SPECIFIC CONTACT RESISTIVITY OF A METAL ON A DEGENERATE 2D CHANNEL

Question

A metal lies on a two-dimensional semiconductor, separated from it by a van der Waals gap. Tunnelling through the gap gives each channel state a level width Γ. Show that for a degenerate channel with one parabolic band the specific contact resistivity at low bias is

ρ_c = ħ/(e² D Γ), with D = g_s g_v m/(2πħ²).

Find the factor that corrects this result when the level width and the temperature are finite, and evaluate both forms for a model of bismuth on monolayer MoS₂ with strong coupling.

Premises and conventions

P1. Electrons do not interact. A channel state has energy ε = ħ²k²/(2m), measured from the band bottom under the metal. Here m is the effective mass, and g_s and g_v are the spin and valley degeneracies.

P2. Each channel state is coupled by amplitudes t_q to metal states q of energy E_q. The gap enters through these amplitudes. The width due to the metal is

Γ = 2π Σ_q |t_q|² δ(E − E_q),

and it is taken to be the same at all energies E and for all channel states.

P3. Electrons reach the channel state from the rest of the channel. This supply is modelled as a second reservoir with states p, amplitudes s_p and a constant width γ = 2π Σ_p |s_p|² δ(E − E_p). The total width is W = Γ + γ.

P4. Different channel states exchange electrons with the reservoirs independently, so their currents add.

P5. Metal and supply have Fermi functions f_M and f_s at the same temperature T, with electrochemical potentials μ_M and μ_s.

P6. The charge e is positive. The voltage V is defined by eV = μ_c − μ_M, where μ_c is the electrochemical potential of the electrons in the channel under the metal. J is the conventional current density from metal to channel, so electrons flow from channel to metal when V > 0. The specific contact resistivity is ρ_c = V/J in the limit V → 0.

Step 1. The width Γ gives the escape rate Γ/ħ

Let c be the amplitude on the channel state and b_q the amplitude on metal state q. For an electron that starts outside the metal, the Schrödinger equation gives

iħ db_q/dt = E_q b_q + t_q* c, with b_q(0) = 0.

Its solution is

b_q(t) = −(i/ħ) t_q* ∫₀ᵗ c(t − τ) exp(−iE_qτ/ħ) dτ.

The metal acts back on the channel state through the sum Σ_q t_q b_q. By P2,

Σ_q |t_q|² exp(−iE_qτ/ħ) = (Γ/2π) ∫ exp(−iEτ/ħ) dE.

With the energy integral taken from −B to B, the right side is (Γ/2π) · 2ħ sin(Bτ/ħ)/τ. As B → ∞ this function is concentrated at τ = 0. Since ∫₀^∞ sin(x)/x dx = π/2, its integral over τ > 0 is Γħ/2. Therefore

Σ_q t_q b_q = −(i/ħ)(Γħ/2) c = −(iΓ/2) c.   (1)

With the metal alone, the channel amplitude obeys iħ dc/dt = (ε − iΓ/2)c. Hence |c|² decays as exp(−Γt/ħ).

The flow into the metal has the same rate when c is also fed from elsewhere. From the equation for b_q,

d/dt Σ_q |b_q|² = (2/ħ) Im(c Σ_q t_q* b_q*).

The complex conjugate of (1) is Σ_q t_q* b_q* = (iΓ/2)c*. Thus

d/dt Σ_q |b_q|² = (Γ/ħ)|c|².   (2)

The same argument for the supply gives the rate γ/ħ.

Step 2. Filling of one broadened state

Consider an electron that arrives in supply state p with energy E and unit amplitude. Both reservoirs damp the channel state, and the incoming wave drives it:

iħ dc/dt = (ε − iW/2)c + s_p exp(−iEt/ħ).

The homogeneous solution decays as exp(−Wt/2ħ). What remains is

c = s_p exp(−iEt/ħ)/(E − ε + iW/2),

so that

|c|² = |s_p|²/[(E − ε)² + W²/4].   (3)

Define the normalised spectral function of the state,

a(E, ε) = (W/2π)/[(E − ε)² + W²/4], with ∫ a dE = 1 over all E.

Sum (3) over the supply states with weight f_s. By P3 the sum of |s_p|² per unit energy is γ/2π, and the result is ∫ (γ/W) a f_s dE. Electrons that arrive from the metal contribute ∫ (Γ/W) a f_M dE in the same way. The filled fraction of the spectral function at energy E is therefore

f_c(E) = [Γ f_M(E) + γ f_s(E)]/W.   (4)

Step 3. Net flow from one state into the metal

By (2), electrons from the supply pass into the metal at the rate (Γ/ħ) ∫ (γ/W) a f_s dE. Electrons from the metal pass into the supply at the rate (γ/ħ) ∫ (Γ/W) a f_M dE. Electrons that return to the reservoir they came from carry no net charge. The net particle flow into the metal is

r = (Γγ/ħW) ∫ a (f_s − f_M) dE.

From (4), f_c − f_M = (γ/W)(f_s − f_M). Substitution gives

r = (Γ/ħ) ∫ a(E, ε) [f_c(E) − f_M(E)] dE.   (5)

The supply width has left the prefactor. Expressed through the filling of the channel itself, the flow has the rate Γ/ħ for any ratio Γ/γ. Equation (5) therefore covers strong coupling, which here means Γ > γ.

Step 4. Sum over the channel states

With periodic boundary conditions on an area A, each k point occupies (2π)²/A in k space. The number of states per area with energy below ε is

g_s g_v πk²/(2π)² = g_s g_v k²/(4π) = g_s g_v mε/(2πħ²).

Its derivative with respect to ε is the density of states per area and energy,

D = g_s g_v m/(2πħ²) for ε > 0,   (6)

and it is zero for ε < 0. Broadening replaces D by

D_b(E) = D ∫₀^∞ a(E, ε) dε = D [1/2 + (1/π) arctan(2E/W)].   (7)

By P4 and (5), and with charge e per electron, the current density is

J = (eΓ/ħ) ∫ D_b(E) [f_c(E) − f_M(E)] dE.   (8)

Step 5. Low bias

Let f be the common Fermi function at V = 0, with its electrochemical potential at E_F above the band bottom. To first order in the difference of potentials,

f_s − f_M = (μ_s − μ_M)(−df/dE).

Equation (4) then gives

f_c − f_M = (γ/W)(μ_s − μ_M)(−df/dE).

To this order f_c is itself a Fermi function, with potential

μ_c = μ_M + (γ/W)(μ_s − μ_M).   (9)

By P6 the difference f_c − f_M is eV(−df/dE). A shift of the band bottom proportional to V does not alter the linear coefficient: it changes D_b by a term of first order, which multiplies a difference that is already of first order. Equation (8) becomes

J = (e² D Γ S/ħ) V,

S = ∫ [1/2 + (1/π) arctan(2E/W)] (−df/dE) dE.   (10)

The contact resistivity at finite width and temperature is therefore

ρ_c = ħ/(e² D Γ S).   (11)

The bracket in (10) is less than 1, and −df/dE is positive with integral 1. Hence S < 1, and finite width and temperature together raise ρ_c above ħ/(e² D Γ).

Step 6. Degenerate limit

Split the integral for 1 − S at E = E_F/2.

Below this energy, 1 minus the bracket is at most 1. The weight of −df/dE there is 1 − f(E_F/2) = 1/[1 + exp(E_F/2k_BT)].

Above it, 1 minus the bracket equals (1/π) arctan(W/2E). This is at most W/(2πE), and so at most W/(πE_F). Together,

0 < 1 − S < W/(πE_F) + 1/[1 + exp(E_F/2k_BT)].   (12)

Both terms on the right vanish when E_F/W → ∞ and E_F/k_BT → ∞. These two conditions define the degenerate channel here. Then S → 1 and

ρ_c = ħ/(e² D Γ) = 2πħ³/(g_s g_v e² m Γ).   (13)

This is the required result.

Checks and consequences

Units. DΓ is an inverse area, so ħ/(e² D Γ) has the unit J s m²/C² = Ω m².

Temperature alone. For W → 0 the bracket in (10) becomes a step at E = 0, and S = f(0) = 1/[1 + exp(−E_F/k_BT)].

Series resistance. By (9), the potential difference between supply and metal is W/γ times eV. Dividing the corresponding voltage by J gives

ρ_total = [ħ/(e² D S)] (1/Γ + 1/γ).   (14)

The first term is the ρ_c of (11). The second belongs to the supply of electrons within the channel and is not part of ρ_c.

Gap width. If widening the gap by δ multiplies every t_q by exp(−κδ), then Γ is multiplied by exp(−2κδ). At fixed D, equation (13) gives a ρ_c larger by the factor exp(2κδ).

Numerical illustration: model of Bi on monolayer MoS₂

The temperature is 300 K and the spin degeneracy is g_s = 2. The remaining parameters are assumed, so the results are those of the model:

valley degeneracy g_v = 2 (assumed)
effective mass m = 0.5 electron masses (assumed)
Fermi energy above the band bottom E_F = 100 meV (assumed)
width due to the metal Γ = 20 meV (assumed)
width due to the supply γ = 10 meV (assumed)

Since Γ > γ, the model is in the strong-coupling regime defined in Step 3. The total width is W = 30 meV, and k_BT = 25.9 meV.

(a) Density of states. Equation (6) gives D = 4.18 × 10¹⁴ eV⁻¹ cm⁻².

(b) Escape time. Equation (2) gives ħ/Γ = 32.9 fs.

(c) Degenerate form. Equation (13) gives

ρ_c = 4.92 × 10⁻¹⁰ Ω cm².

(d) Finite width and temperature. Numerical integration of (10) gives S = 0.925. Equation (11) then gives

ρ_c = 5.31 × 10⁻¹⁰ Ω cm²,

which exceeds the degenerate form by 8.1 percent.

As the Fermi energy rises, ρ_c from (11) falls towards the degenerate form (13), but more slowly than it would with temperature alone, S = f(0). The three forms are plotted against E_F at T = 300 K, with Γ = 20 meV, γ = 10 meV, g_s = 2, g_v = 2 and m = 0.5 electron masses held fixed. The vertical line marks the model value E_F = 100 meV.

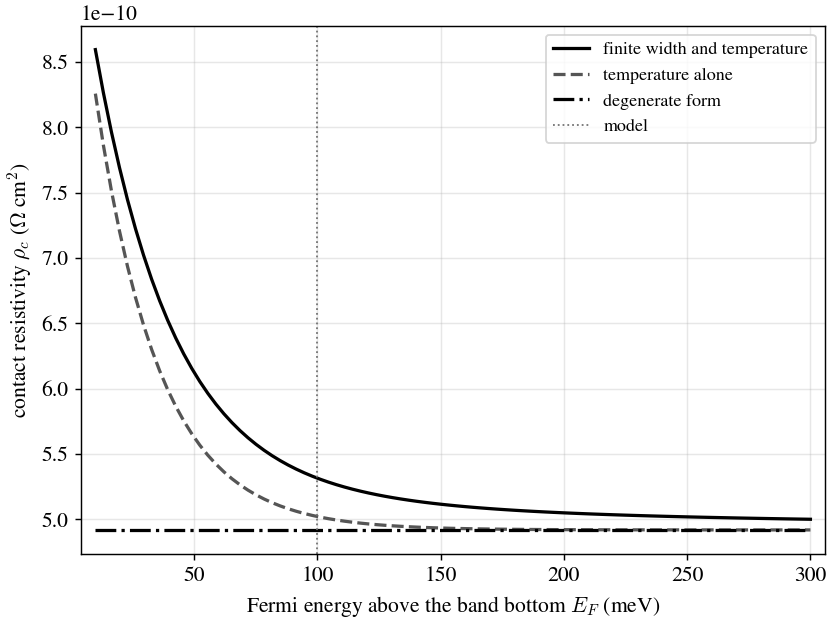

(e) Supply term. The second term of (14) is 1.06 × 10⁻⁹ Ω cm². It is larger than ρ_c because γ < Γ. Assigning the whole potential difference between supply and metal to the contact would give 1.59 × 10⁻⁹ Ω cm², which is W/Γ = 1.50 times the supply term and W/γ = 3 times ρ_c.

Answer: for the model contact, ρ_c = 5.31 × 10⁻¹⁰ Ω cm² at 300 K, and the degenerate formula ħ/(e² D Γ) gives 4.92 × 10⁻¹⁰ Ω cm².